# Strain shift of the equilibrium SiGe composition on silicon

**The result, with its conditions.** A thin Si$_{1-x}$Ge$_x$ layer is coherent on Si(001). Its misfit is $e_0x$, and its biaxial modulus $M$ and its volume $V$ per mole of atoms are constant. The relaxed alloy mixes ideally. In contact with the same gas at temperature $T$, the strained composition $x$ and the relaxed composition $x_r$ obey

$$\frac{x}{1-x}=\frac{x_r}{1-x_r}\,e^{-2ax},\qquad a=\frac{VMe_0^2}{RT}.$$

The comments below obtain the strain factor at $x=2/5$ from a block of five lattice sites, and the general relation from $N$ sites in the limit $N\to\infty$. Five is the smallest number of sites that can hold the composition $x=2/5$, with two Ge atoms and three Si atoms.

**On "biaxial modulus".** Let both in-plane strains have magnitude $\varepsilon$ and common sign, and let the top surface be free of stress. For a cubic (001) layer the elastic energy density is

$$u=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z),$$

with $\varepsilon_z$ counted relative to the sign of the in-plane strain. Setting $\partial u/\partial\varepsilon_z=0$ gives $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$, and then

$$u=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

There is no factor ½ in $u$, because two in-plane stresses $M\varepsilon$ each do work $\tfrac12M\varepsilon^2$. With $\varepsilon=e_0x$ the strain energy per mole of atoms is $Ax^2$, where $A=VMe_0^2$.

**On "the same gas".** The gas exchanges atoms with the solid through

$$\mathrm{GeCl_4(g)+Si(s)\rightleftharpoons SiCl_4(g)+Ge(s)}.$$

Let $K$ be the equilibrium constant for relaxed pure solids and ideal gases, and define $\zeta=K\,p_{\mathrm{GeCl_4}}/p_{\mathrm{SiCl_4}}$. In a relaxed ideal alloy each site is independently Ge or Si with odds $\zeta$, so $x_r/(1-x_r)=\zeta$. Holding the gas fixed means holding $\zeta$ fixed.

**The five-site model.** Let $n$ of the five sites hold Ge. The block has the elastic energy of a coherent layer of composition $n/5$. Per mole of blocks, which is five moles of atoms, this energy is

$$E_n=5\left(\frac n5\right)^2A=\frac{An^2}{5}.$$

The statistical weight of $n$ Ge atoms is therefore

$$w_n=\binom5n\zeta^n q^{n^2},\qquad q=e^{-a/5}.$$

The relaxed block is the case $q=1$.

**Exact solution about two Ge atoms.** Compare the states $n=2+m$ and $n=2-m$ for $m=1,2$. Since $(2+m)^2-(2-m)^2=8m$, strain multiplies their odds $w_{2+m}/w_{2-m}$ by $q^{8m}$. Multiplying $\zeta$ by $\lambda$ multiplies the same odds by $\lambda^{2m}$. Both pairs regain their relaxed odds when

$$\lambda=q^{-4}=e^{4a/5}=e^{2a\cdot 2/5}.$$

This is the general factor at $x=2/5$, obtained without a large-system limit. To keep the composition, the gas must be richer in germanium by $e^{2ax}$; in an unchanged gas, the strain acts as a factor $e^{-2ax}$ on $\zeta$.

**On the factor 2.** The two Ge atoms of the block share the energy $E_2=\frac{4}{5}A$, which is $\frac{2}{5}A$ for each. The exchange cost centred on $n=2$ is

$$\frac{E_3-E_1}{2}=\frac{4}{5}A,$$

twice that share. A further Ge atom brings its own share of strain energy and also raises the misfit of all the atoms already present. Equilibrium with the gas is set by this exchange cost, $d(Ax^2)/dx=2Ax$.

**Numbers for the layer.** The temperature is 550 °C and $x=2/5$. The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, which give $M$ = 180 GPa. The model uses this $M$ for the alloy, with an assumed misfit coefficient $e_0$ = 0.04 and an assumed molar volume $V$ = 12 cm³/mol. Then $A$ = 3460 J/mol and $a$ = 0.506.

The strain factor $e^{-2ax}$ is 0.667. The gas ratio $p_{\mathrm{GeCl_4}}/p_{\mathrm{SiCl_4}}$ that holds the strained layer at $x=2/5$ is 1.50 times the ratio that holds the relaxed alloy there. A relaxed alloy in the gas of the strained layer would have $x_r$ = 0.500. These are results of the model with its assumed parameters.

**From five sites to the general statement.** For $N$ sites the energy is $An^2/N$. With $x=n/N$, successive weights have the ratio

$$\frac{w_{n+1}}{w_n}=\frac{1-x}{x+1/N}\;\zeta\,e^{-a(2x+1/N)}.$$

This ratio falls as $n$ rises, so the weights have a single peak, located where the ratio passes through one. For $N\to\infty$ the peak satisfies $x/(1-x)=\zeta e^{-2ax}$, which is the general statement.

**On the mean composition of a small block.** Equal odds for the pairs do not imply an equal mean. Take $\zeta=\tfrac23q^{-4}$, the compensated gas for $x=2/5$. Apart from a common factor, the weights become $\binom5n(2/3)^nq^{(n-2)^2}$, and summation gives

$$\langle n\rangle-2=\frac{-\frac{10}{27}q-\frac{2}{81}q^4+\frac{32}{81}q^9}{\frac{40}{9}+\frac{170}{27}q+\frac{161}{81}q^4+\frac{32}{243}q^9}.$$

At $q=1$ the numerator vanishes. For $q<1$ the positive term is reduced most, so the mean lies below two. The same sum for ten sites, centred on four Ge atoms, lies closer to the general value.

| Quantity in the compensated gas | Block | General statement |
|---|---|---|
| Factor on $\zeta$, five sites | 1.498 | 1.498 |
| Mean composition, five sites | 0.3967 | 2/5 |
| Mean composition, ten sites | 0.3984 | 2/5 |

**On the $x$ in the exponent.** It is the composition of the strained layer, so at fixed gas the result is an equation to be solved for $x$. Its left side rises with $x$ and its right side falls, so there is one root. At $x=x_r$ the left side is already the larger, so the root lies below $x_r$: at fixed gas composition, strain lowers the germanium content of the solid.

For a gas that gives $x_r=2/5$, the root is $x$ = 0.324. Putting $x_r$ into the exponent instead would give 0.308, which overstates the shift.

Solving for $x$ at fixed gas gives the lowering $x_r-x$ of the germanium content, plotted here against $x_r$ at 550 °C with $a$ = 0.506. The lowering is largest at intermediate compositions and shrinks towards both pure solids. The curve with $x_r$ in the exponent lies above that of the root, and the two nearly merge at small $x_r$.

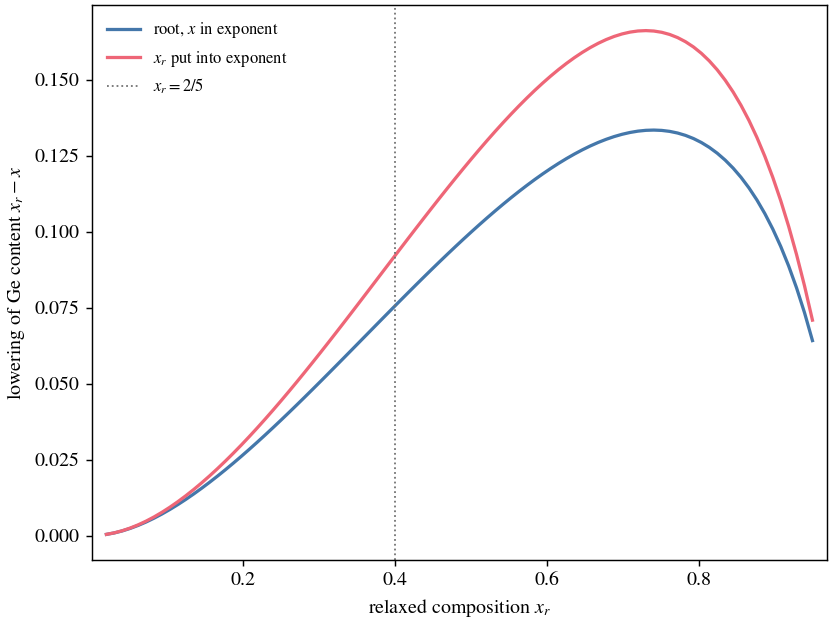

**On "ideal mixing".** Suppose the relaxed alloy has an additional mixing energy $\Omega x(1-x)$ per mole of atoms, with $\Omega$ constant and the same in the strained layer. Its contribution to the exchange cost is $\Omega(1-2x)$. In a comparison at equal solid composition this contribution cancels, and the gas ratio still changes by $e^{2ax}$. In a comparison at equal gas composition it is taken at two different compositions, and

$$\frac{x}{1-x}=\frac{x_r}{1-x_r}\exp\!\left[-2ax+\frac{2\Omega(x-x_r)}{RT}\right].$$

The formula at the head of the text is the case $\Omega=0$.